# Appendix: Electronegativity equalisation and the bound on the potential step at an oxide–oxide interface

## Premises and conventions

Two insulating oxides, labelled 1 and 2, meet at a planar interface of infinite extent. The $z$ axis is normal to the interface and points from oxide 1 into oxide 2. Units are SI, $q>0$ is the elementary charge, and $\varepsilon=\varepsilon_r\varepsilon_0$ is an absolute permittivity. Electronegativities and hardnesses are energies. The electrostatic potential $\phi(z)$ is averaged over the plane of the interface, and an electron has the potential energy $-q\phi$. The model consists of six premises.

**P1. Geometry.** The interface carries $N$ identical cation pairs per unit area. Each pair has a site of kind 1 in the plane $z=0$ and a site of kind 2 in the plane $z=d>0$. A site is a cation together with its share of the surrounding oxygen, and it is neutral in the reference state. Charges, potentials and energies are measured from this state.

**P2. Transfer.** Electrons can move between the two sites of a pair, and the pair stays neutral. The number transferred is a continuous variable and is the same for all pairs.

**P3. Site energy.** The energy of a site, apart from the electrostatic energy of P4, is a quadratic function of its electron number with positive curvature. Its coefficients do not depend on $N$, $d$ or $\varepsilon$.

**P4. Mean field.** The transferred charges are spread uniformly over their two planes, and the energy of the resulting field is added to the site energies. The medium between the planes is linear and has the static permittivity $\varepsilon>0$. This permittivity describes all polarisation other than the transfer itself, so that the transfer is not counted twice.

**P5. No external field.** No other charge is present at the interface, and the field vanishes for $z<0$.

**P6. Equilibrium.** The transfer takes the value that minimises the total energy at fixed $N$, $d$ and $\varepsilon$.

The interface step is defined as the potential on the side of oxide 1 minus that on the side of oxide 2,

$$
\Delta V=\phi(0)-\phi(d). \tag{1}
$$

By P1 it is the step that the transfer produces, counted from the reference state.

## Chemical energy of a pair

Let $n_i$ be the number of electrons on site $i$ in excess of the reference state, so that the site has the charge $-qn_i$. According to P3,

$$
E_i(n_i)=-\chi_i n_i+\tfrac12\eta_i n_i^2,\qquad \eta_i>0. \tag{2}
$$

This equation defines the electronegativity $\chi_i=-E_i'(0)$ and the hardness $\eta_i=E_i''$. Within the quadratic form, removing one electron costs the ionisation energy $I_i=E_i(-1)-E_i(0)=\chi_i+\eta_i/2$, and adding one releases the affinity $A_i=E_i(0)-E_i(1)=\chi_i-\eta_i/2$. The sum and the difference of these two relations give

$$
\chi_i=\tfrac12(I_i+A_i),\qquad \eta_i=I_i-A_i. \tag{3}
$$

The hardness used here is thus the full second derivative. A hardness defined as $(I_i-A_i)/2$ has to be doubled before it enters the formulas below.

The labels are chosen so that site 2 is the more electronegative. Let $\delta$ electrons pass from site 1 to site 2. Neutrality of the pair (P2) requires $n_1=-\delta$ and $n_2=+\delta$, and the sum of the two site energies is

$$
w(\delta)=E_1(-\delta)+E_2(\delta)=-X\delta+\tfrac12H\delta^2, \tag{4}
$$

with the electronegativity difference and the summed hardness

$$
X=\chi_2-\chi_1>0,\qquad H=\eta_1+\eta_2>0. \tag{5}
$$

The electronegativities enter as a difference because the linear terms change sign with $n_i$. The hardnesses add because the quadratic terms do not.

## Field and charging energy of the double layer

After the transfer, site 1 has the charge $+q\delta$ and site 2 the charge $-q\delta$. By P4 the plane $z=0$ carries the uniform charge density $\sigma=qN\delta$, and the plane $z=d$ carries $-\sigma$.

Gauss's law states that the normal displacement $D_z$ jumps across a charged sheet by the charge density of the sheet. It is zero for $z<0$ by P5, rises to $\sigma$ at the first plane and returns to zero at the second. The field is therefore $\mathcal E_z=\sigma/\varepsilon$ for $0<z<d$ and zero elsewhere. The potential is constant in each oxide outside the layer, and the permittivities of those outer regions do not enter. Integration of $\mathcal E_z=-d\phi/dz$ across the layer gives

$$
\Delta V=\int_0^d\mathcal E_z\,dz=\frac{\sigma d}{\varepsilon}=\frac{qNd}{\varepsilon}\,\delta. \tag{6}
$$

In terms of the mean-field charging energy

$$
U=\frac{q^2Nd}{\varepsilon}, \tag{7}
$$

the step obeys

$$
q\,\Delta V=U\delta. \tag{8}
$$

In a linear medium the energy density of the field, including the work of polarisation, is $\varepsilon\mathcal E_z^2/2$. Integrating it over the layer and dividing by the number of pairs per unit area gives the electrostatic energy per pair,

$$
e_{\rm es}(\delta)=\frac1N\int_0^d\tfrac12\varepsilon\mathcal E_z^2\,dz=\frac{\sigma^2d}{2\varepsilon N}=\tfrac12U\delta^2. \tag{9}
$$

The factor $1/2$ also follows from the work of charging. When all pairs have transferred $\delta'$, a further $d\delta'$ electrons on each pair must move from plane 1 to plane 2, where their potential energy is higher by $q\Delta V=U\delta'$. The work per pair is $\int_0^\delta U\delta'\,d\delta'=U\delta^2/2$, in agreement with Eq. (9).

## Equalisation and the step

The total energy per pair is the sum of Eqs. (4) and (9),

$$
e(\delta)=-X\delta+\tfrac12(H+U)\,\delta^2. \tag{10}
$$

Completing the square turns it into

$$
e(\delta)=\tfrac12(H+U)\left(\delta-\frac{X}{H+U}\right)^2-\frac{X^2}{2(H+U)}. \tag{11}
$$

Since $H+U>0$, the first term is non-negative and vanishes at a single value of $\delta$. The equilibrium required by P6 therefore exists and is unique, with

$$
\delta_*=\frac{X}{H+U},\qquad e(\delta_*)=-\frac{X^2}{2(H+U)}. \tag{12}
$$

This minimum is the state of equal electronegativities. To show it, define the effective electronegativity of a charged site at the potential $\phi_i$ as the energy released per electron added to it,

$$
\tilde\chi_i=-\left[E_i'(n_i)-q\phi_i\right]=\chi_i-\eta_in_i+q\phi_i. \tag{13}
$$

With $n_1=-\delta$, $n_2=\delta$, $\phi_1=\phi(0)$ and $\phi_2=\phi(d)$, the difference between the two sites is

$$
\tilde\chi_2-\tilde\chi_1=X-H\delta-q\,\Delta V=X-(H+U)\,\delta=-e'(\delta). \tag{14}
$$

The condition $e'(\delta)=0$ is thus the same as $\tilde\chi_1=\tilde\chi_2$. At equilibrium Eq. (14) reads

$$
X=H\delta_*+q\,\Delta V. \tag{15}
$$

The initial difference $X$ is cancelled by two contributions. The term $H\delta_*$ is the change of the sites' own electronegativities with their occupation, and $q\Delta V$ is the electrostatic shift of one plane against the other.

Inserting Eq. (12) into Eq. (8) gives the step:

$$
\boxed{\;\Delta V=\frac{X}{q}\,\frac{U}{H+U},\qquad U=\frac{q^2Nd}{\varepsilon}\;} \tag{16}
$$

The step is positive, so the oxide with the less electronegative cation lies at the higher potential. The electron levels of oxide 2 are raised by $q\Delta V$ relative to those of oxide 1.

The sign carries over to a gate stack as follows. Let oxide 2 lie on a semiconductor and oxide 1 under the gate, with no charge in the oxides other than the two sheets. At flat band the field in the semiconductor vanishes, so by Gauss's law it vanishes in both oxides outside the layer, and P5 is met. The gate voltage equals the potential of the gate minus that of the semiconductor, plus a constant that is taken to be unaffected by the transfer. The transfer then shifts the flat-band voltage by $+\Delta V$. For the opposite order of the oxides the shift is $-\Delta V$.

## The bound

Subtracting Eq. (16) from $X/q$ gives

$$
\frac Xq-\Delta V=\frac Xq\,\frac{H}{H+U}=\frac{H\delta_*}{q}. \tag{17}
$$

The right-hand side is positive because $X$, $H$ and $U$ are positive. Under P1–P6, therefore,

$$
\boxed{\;0<\Delta V<\frac Xq\;} \tag{18}
$$

for every finite positive $N$, $d$, $\varepsilon$ and $H$. Equation (16) is odd in $X$, so without the ordering of the labels the statement is $|\Delta V|\le|X|/q$, with equality at $X=0$, where both sides vanish. Since $U/(H+U)\to1$ as $U/H\to\infty$, no smaller bound holds for all values of the parameters: $X/q$ is the least upper bound.

The approach to the bound is set by the density at which $U$ equals $H$,

$$
N_0=\frac{\varepsilon H}{q^2d}. \tag{19}
$$

As $U/H=N/N_0$, Eq. (16) and its derivative at fixed $d$, $\varepsilon$ and $H$ are

$$
\Delta V=\frac Xq\,\frac{N}{N+N_0},\qquad \frac{\partial\,\Delta V}{\partial N}=\frac Xq\,\frac{N_0}{(N+N_0)^2}. \tag{20}
$$

The slope is positive and decreases with $N$. The step rises monotonically, is concave in $N$, and reaches half of the bound at $N=N_0$. Solving Eq. (20) for the density shows that a fraction $f<1$ of the bound requires $N=N_0f/(1-f)$. If the interface has room for at most $N_{\rm full}$ pairs per unit area, the largest step is Eq. (20) evaluated at $N_{\rm full}$.

The saturation comes from the field that all pairs produce together. The transfer per pair is $\delta_*=(X/H)/(1+N/N_0)$, which falls as $1/N$ for $N\gg N_0$. The sheet charge $qN\delta_*$ then tends to the constant $\varepsilon X/(qd)$, which by Eq. (6) is the charge whose field alone cancels $X$.

In the opposite limit $N\ll N_0$, each pair transfers $X/H$ electrons to leading order, and the step tends to the linear law

$$
\Delta V_0=\frac Xq\,\frac UH=\frac{qNd\,X}{\varepsilon H}. \tag{21}
$$

The reciprocal of Eq. (16) is the sum of the reciprocals of the two limiting forms,

$$
\frac1{\Delta V}=\frac qX+\frac1{\Delta V_0}. \tag{22}
$$

A sum of two positive terms exceeds the larger of them and is at most twice the larger. Hence

$$
\tfrac12\min\!\left(\frac Xq,\Delta V_0\right)\le\Delta V<\min\!\left(\frac Xq,\Delta V_0\right). \tag{23}
$$

For $U<H$ the linear law is the tighter upper bound, and for $U>H$ the tighter one is $X/q$.

Logarithmic differentiation of Eq. (16) gives the sensitivity of the step to the parameters:

$$
\frac{\partial\ln\Delta V}{\partial\ln N}=\frac{\partial\ln\Delta V}{\partial\ln d}=-\frac{\partial\ln\Delta V}{\partial\ln\varepsilon}=-\frac{\partial\ln\Delta V}{\partial\ln H}=\frac{H}{H+U}. \tag{24}
$$

All four sensitivities tend to zero as the bound is approached, while the step remains proportional to $X$.

## The bound for convex site energies and for mixed pairs

The quadratic form in P3 can be relaxed without losing Eq. (18). Let $w(\delta)$ be any twice differentiable pair energy with $w'(0)=-X<0$ and $w''>0$, and keep the other premises. The derivative of the total energy,

$$
e'(\delta)=w'(\delta)+U\delta, \tag{25}
$$

is continuous and strictly increasing. At $\delta=0$ it equals $-X$ and is negative. At $\delta=X/U$ it equals $w'(X/U)-w'(0)$, which is positive because $w'$ increases. By the intermediate value theorem it has a zero between these points, and by monotonicity that zero is the unique minimum of $e$. Thus $0<\delta_*<X/U$, and Eq. (8) gives $0<q\Delta V<X$ again. The bound follows from the convexity of the chemical energy, whereas the particular fraction $U/(H+U)$ follows from its quadratic form.

The premise of identical pairs can be relaxed as well. Let the same two planes hold several kinds $k$ of quadratic pairs, with densities $N_k$, summed hardnesses $H_k>0$, differences $X_k$ of either sign and separate transfers $\delta_k$. The sheet charge is $q\sum_kN_k\delta_k$, and the energy per unit area is

$$
W=\sum_kN_k\left(-X_k\delta_k+\tfrac12H_k\delta_k^2\right)+\frac{q^2d}{2\varepsilon}\Big(\sum_kN_k\delta_k\Big)^2. \tag{26}
$$

Its quadratic part is positive definite, so the stationary point is the minimum. With $U_k=q^2N_kd/\varepsilon$, Gauss's law gives $q\Delta V=\sum_kU_k\delta_k$, and the conditions $\partial W/\partial\delta_k=0$ become $\delta_k=(X_k-q\Delta V)/H_k$. Multiplying each by $U_k$, summing over $k$ and solving for the step yields

$$
q\,\Delta V=\frac{\sum_k(U_k/H_k)\,X_k}{1+\sum_kU_k/H_k}. \tag{27}
$$

This is a weighted mean of the $X_k$, with weights $U_k/H_k$, and of the value zero, with weight one. Consequently $|\Delta V|\le\max_k|X_k|/q$: a mixture cannot produce a step beyond the bound of its most dissimilar pair. If all kinds have the same $X_k$ and $H_k$, their transfers come out equal and Eq. (27) reduces to Eq. (16).

## The bound for discrete charges

The part played by P4 is found by replacing the sheets with point charges. Let the sites of each plane form a square lattice of spacing $a$, so that $N=1/a^2$, with each site 2 directly opposite its site 1. Let the permittivity be $\varepsilon$ throughout space, and let the self-energy of each site be contained in its hardness. The other premises, including the equal transfer on all pairs, are kept.

Averaging Poisson's equation over a lattice cell removes the lateral derivatives and leaves the equation of the two uniform sheets. Equation (8) for the step therefore still holds, and the quantity to be recalculated is the electrostatic energy.

That energy is half the sum, over all sites, of the charge times the potential due to the other sites. The two sites of a pair contribute equally by symmetry, so the energy per pair is $q\delta$ times the potential at a site 1. Write $s=d/a$ and $\rho=\sqrt{m^2+n^2}$, and let $\sum'$ run over all integer pairs $(m,n)$ except $(0,0)$. Coulomb's law gives the energy per pair as $J\delta^2/2$, with

$$
J=\frac{q^2}{2\pi\varepsilon a}\,S(s),\qquad S(s)={\sum}'\left(\frac1\rho-\frac1{\sqrt{\rho^2+s^2}}\right)-\frac1s. \tag{28}
$$

The term $-1/s$ is the attraction to the site's own partner. The summand falls as $\rho^{-3}$, so the sum converges. In the same notation the mean-field value is $U=(q^2/2\pi\varepsilon a)\,2\pi s$, and the task is to evaluate $2\pi s-S$.

For this purpose insert $1/r=\int_0^\infty t^{-1/2}e^{-\pi r^2t}\,dt$ for each reciprocal distance, and define $\theta(t)=\sum_{m=-\infty}^{\infty}e^{-\pi m^2t}$. The integrand of each bracket in Eq. (28) is positive, so sum and integral may be exchanged:

$$
S=\int_0^\infty t^{-1/2}\left[\theta(t)^2\left(1-e^{-\pi s^2t}\right)-1\right]dt. \tag{29}
$$

An integration by parts gives $2\pi s=\int_0^\infty t^{-3/2}(1-e^{-\pi s^2t})\,dt$. Subtracting Eq. (29) from this and collecting the terms with and without the exponential, one obtains $2\pi s-S=c_0+T(s)$, where

$$
c_0=\int_0^\infty t^{-1/2}\left[1+\frac1t-\theta(t)^2\right]dt,\qquad T(s)=\int_0^\infty t^{-1/2}\left[\theta(t)^2-\frac1t\right]e^{-\pi s^2t}\,dt. \tag{30}
$$

Both integrals are reduced by Jacobi's identity $\theta(t)=t^{-1/2}\theta(1/t)$, valid for $t>0$. In the first, the substitution $t\to1/t$ maps the part from 0 to 1 onto the part from 1 to $\infty$, so $c_0$ is twice the latter. There the term $1/t$ integrates to 2, and $\theta^2-1=\sum'e^{-\pi\rho^2t}$ integrates term by term to complementary error functions:

$$
c_0=4-2\,{\sum}'\frac{\operatorname{erfc}(\sqrt\pi\,\rho)}{\rho}. \tag{31}
$$

The sum gives $c_0$ = 3.9003. In the second integral, Jacobi's identity gives $\theta^2-1/t=t^{-1}\sum'e^{-\pi\rho^2/t}$. With $\int_0^\infty t^{-3/2}e^{-\pi\rho^2/t-\pi s^2t}\,dt=e^{-2\pi\rho s}/\rho$ it follows that

$$
T(s)={\sum}'\frac{e^{-2\pi\rho s}}{\rho}. \tag{32}
$$

Both $c_0$ and $T$ are positive. The lattice thus has a lower electrostatic energy than the sheets:

$$
J=U-K,\qquad K=\frac{q^2}{2\pi\varepsilon a}\left[c_0+T(s)\right]>0. \tag{33}
$$

The energy per pair is now $-X\delta+(H-K+U)\delta^2/2$. It has a minimum if $H-K+U>0$, at $\delta=X/(H-K+U)$, and Eq. (8) then gives

$$
\Delta V_{\rm lat}=\frac Xq\,\frac{U}{(H-K)+U}. \tag{34}
$$

Discreteness leaves the form of Eq. (16) intact and replaces $H$ by $H-K$. The lattice step is therefore larger than the mean-field step. It stays below $X/q$ if $H>K$, equals $X/q$ if $H=K$, and exceeds it if $K-U<H<K$. A positive hardness is sufficient for the bound in the mean field, while for the square lattice of point charges the condition is $H>K$.

## Numerical illustration: Ti and Si at full interface density

Consider a model interface between a titanium oxide (oxide 1) and a silicon oxide (oxide 2). All of its parameters are assumed round values, so the results belong to the model and are not properties of the real oxides.

The Ti site is assigned an assumed electronegativity of 3.5 eV and an assumed hardness of 7 eV. The Si site is assigned an assumed electronegativity of 5.0 eV and an assumed hardness of 7 eV. Both hardnesses follow the convention of Eq. (3). The two planes lie an assumed distance $d$ = 0.3 nm apart in a medium of assumed relative permittivity $\varepsilon_r$ = 10. Full density means one Ti–Si pair in every cell of a square lattice of assumed spacing $a$ = 0.4 nm.

| Quantity | Formula | Value |
|---|---|---|
| Electronegativity difference | $X=\chi_2-\chi_1$ | 1.50 eV |
| Summed hardness | $H=\eta_1+\eta_2$ | 14 eV |
| Full pair density | $N_{\rm full}=1/a^2$ | 6.25 × 10¹⁴ cm$^{-2}$ |
| Charging energy | $U=q^2N_{\rm full}d/\varepsilon$ | 3.39 eV |
| Electrons transferred per pair | $\delta_*=X/(H+U)$ | 0.0862 |
| Energy gained per pair | $X^2/[2(H+U)]$ | 64.7 meV |
| Bound | $X/q$ | 1.50 V |
| Linear law | $\Delta V_0=XU/(qH)$ | 0.364 V |
| Interface step | $\Delta V=(X/q)\,U/(H+U)$ | 0.293 V |

Electrons move from Ti to Si, and the titanium oxide lies at the higher potential. With the silicon oxide on the semiconductor side of a gate stack, the flat-band voltage of the model shifts by +0.293 V. In the balance of Eq. (15), the hardness of the sites takes up 1.21 eV of $X$ and the electrostatic step takes up the remaining 0.293 eV.

Since $U<H$, the linear law is the tighter of the two upper bounds in Eq. (23), and the common field of the pairs lowers the step to 80.5 percent of it. The sensitivity in Eq. (24) is 0.805. Half of $X/q$ would be reached at $N_0$ = 2.58 × 10¹⁵ cm$^{-2}$, which is 4.13 times the full density and so cannot be attained on this lattice.

The step follows the linear law at low density and bends over towards the bound $X/q$ = 1.50 V, reaching half of it at $N_0$, where the two limiting lines cross. The plot shows Eqs. (20) and (21) against the pair density on logarithmic axes, with $H$ = 14 eV, $d$ = 0.3 nm and $\varepsilon_r$ = 10 held fixed. Only the part up to $N_{\rm full}$ is accessible on the assumed lattice, and there the step is still well short of saturation.

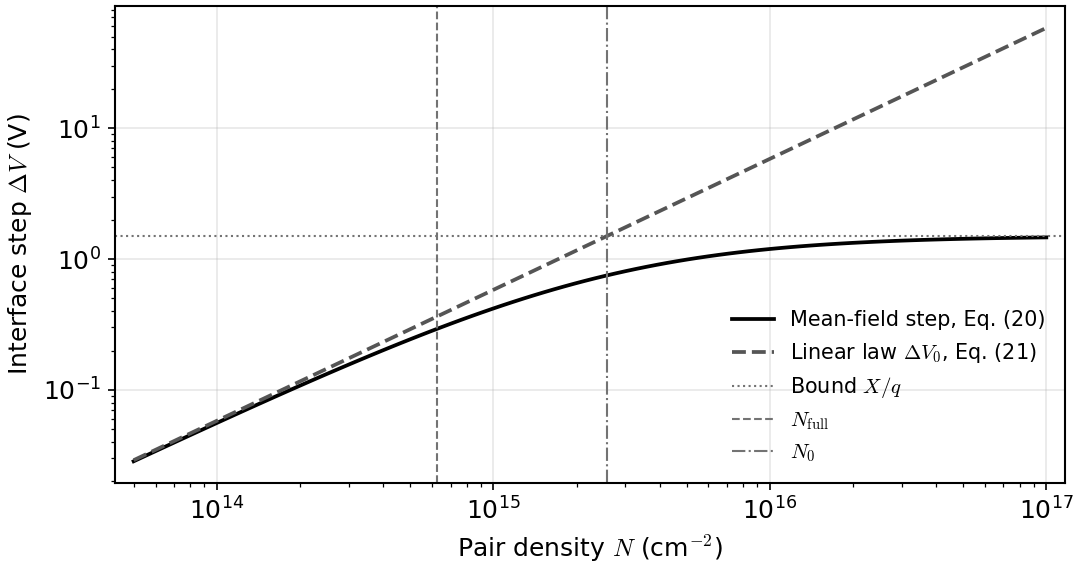

For point charges on the same lattice, $s$ = 0.750 and $T(s)$ = 0.0398, and Eq. (33) gives $K$ = 2.84 eV. This is smaller than $H$, so the bound holds for the discrete charges too, and Eq. (34) gives $\Delta V_{\rm lat}$ = 0.350 V. Both $U$ and $K$ scale as $1/\varepsilon_r$, and $U>K$ in this geometry, so the minimum exists at every permittivity. At fixed hardness and geometry the condition $H>K$ is met for $\varepsilon_r$ above 2.03.

At full density and the assumed permittivity, the Ti–Si step of the model is thus 0.293 V in the mean field and 0.350 V for discrete charges. These are 19.5 and 23.3 percent of the bound $X/q$ = 1.50 V.